# Core hole in an insulator: larger cell or better ε?

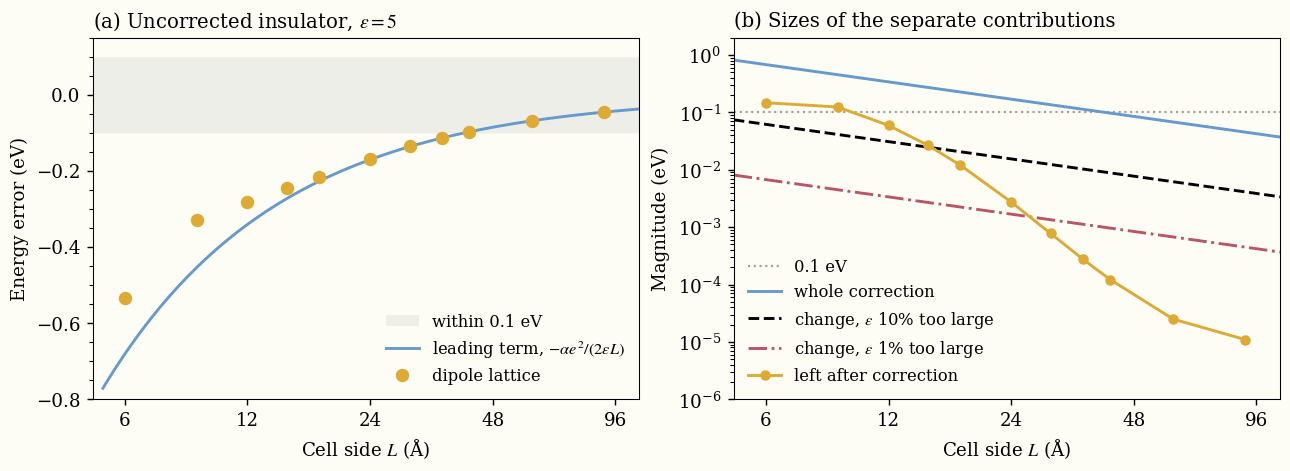

> **Q:** I want a core-ionization energy from a periodic supercell, and I'll add the correction for the charged hole. My dielectric constant may be 10% too large. Should I spend my time on a larger cell or on a better ε?

**A:** It depends on which side of a crossing you are. In panel (b), find where the yellow line cuts the black dashed one. To the left, the error that survives a perfect correction is larger, so enlarge the cell. To the right, your uncertainty in ε is larger, so improve ε. With ε known to 1%, use the red dash-dotted line instead; the crossing moves to larger cells.

The slopes show what each effort buys. The correction is $\alpha e^2/(2\varepsilon L)$, with $\alpha$ the Madelung constant of the cubic cell of side $L$. A fixed percentage error in ε therefore only halves when $L$ doubles. From 12 to 24 Å, the yellow remainder falls from about 0.06 to 0.003 eV, a factor of 20.

Now put in a target.

**0.1 eV.** A 12 Å cell is enough with the correct ε. Your 10% error even helps there. The points in panel (a) lie above the curve, so the full correction overshoots, and too large an ε makes it smaller: $0.06-0.03=0.03$ eV. Don't count on that luck. With ε 10% too *small*, the correction grows by about 0.04 eV, and the two errors together use up the whole 0.1 eV.

**0.01 eV.** At 24 Å the remainder is already well below the target, but the dashed line isn't. Follow it down to $10^{-2}$ eV and you arrive near 37 Å. That cell holds $(37/24)^3\approx3.7$ times as many atoms. Getting ε to 1% instead lets you stay at 24 Å, so here the better ε wins.

For any other cell, the vertical distance between blue and yellow tells you how well ε is worth knowing. On a logarithmic axis, that distance is a ratio. At 24 Å it is $0.003/0.17\approx2\%$: an ε much more accurate than that gains little, because the remainder then dominates.

The correction itself is never negligible on the 0.01 eV scale in this range: the blue line is still above that level at the right edge.

Before you copy the cell sizes, note that the yellow points come from a model, a simple cubic lattice of polarizable points 3 Å apart with $\varepsilon=5$. For another cubic insulator, multiply the three smooth lines by $5/\varepsilon$, using the electronic ε for fixed nuclei. The yellow line you must find anew. Get ε to about 1% first, then compare the corrected energies of smaller cells with that of the largest. With ε 10% off, a leftover $1/L$ term would mask the remainder. All this assumes that the hole stays charged; if an electron binds to it in the cell, leave the correction out.